# Electron supply to an interface trap

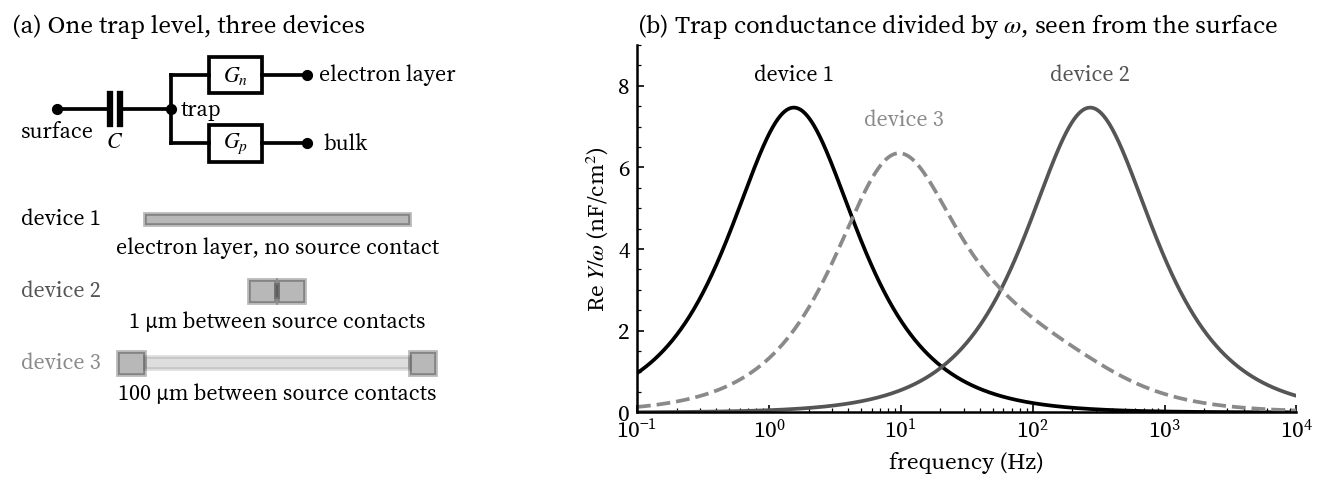

The curves are calculated small-signal responses of a p-type silicon surface in weak inversion at 300 K, with a single trap level. Real Si/SiO₂ interface states are spread in energy. $Y$ is the admittance per area seen from the surface, with the bulk and any source contacts grounded; $\omega$ is the angular frequency.

**The circuit.** The trap stores charge on $C$ and exchanges it through $G_n$ with the electron layer and through $G_p$ with the bulk.

**Device 1.** The electron layer floats, so practically only $G_p$ carries current. The peak lies at $\omega = G_p/C$, with height $C/2$.

**Device 2.** The nearby contacts ground the layer. Both arms conduct, and the peak moves to $\omega = (G_n+G_p)/C$. The shift from about 1.5 to 270 Hz gives $G_n/G_p \approx 180$; the height still gives $C \approx 15$ nF/cm².

**Device 3.** The same layer now has contacts 100 µm apart. Find where the two solid curves cross, near 20 Hz, and go straight up to the dashed curve.

**Which description of the electron layer in device 3 fits what you find?**

A. Strips of fixed width beside the contacts are grounded; the rest floats.

B. Grounded strips beside the contacts widen as the frequency falls; the rest floats.

C. The layer's potential varies along its length in both amplitude and phase.

D. The whole layer is grounded, but the trap has a smaller $G_n$.

## Answer: C

Electrons reach the contacts through the layer's own resistance, while the traps along the way store charge. The local potential is therefore a complex fraction of its floating value, and device 3 mixes the admittances of devices 1 and 2 with a complex weight.

At the crossing, the two devices have equal conductance but very different capacitance. Device 2 is far below its peak and shows nearly all of $C$; device 1 is far above its peak and shows almost none. The out-of-phase part of the weight turns this capacitance difference into conductance. Divide the dashed curve's excess over the crossing by $C$: the out-of-phase part is roughly a quarter.

**Why the others fail**

- **A** gives an area average with constant weights. Since the solid peaks are so far apart, it would keep two separate maxima, near 1.5 and 270 Hz. The dashed curve has one, between them.
- **B** lets the weights change with frequency, but they remain real and add up to one. Any such average of two equal values is that same value, so the dashed curve would have to pass through the crossing.
- **D** could put a peak at the right frequency. It would still be a single relaxation, with height $C/2$ and a symmetric shape on this logarithmic axis. The dashed peak is lower and has a shoulder on its high-frequency side.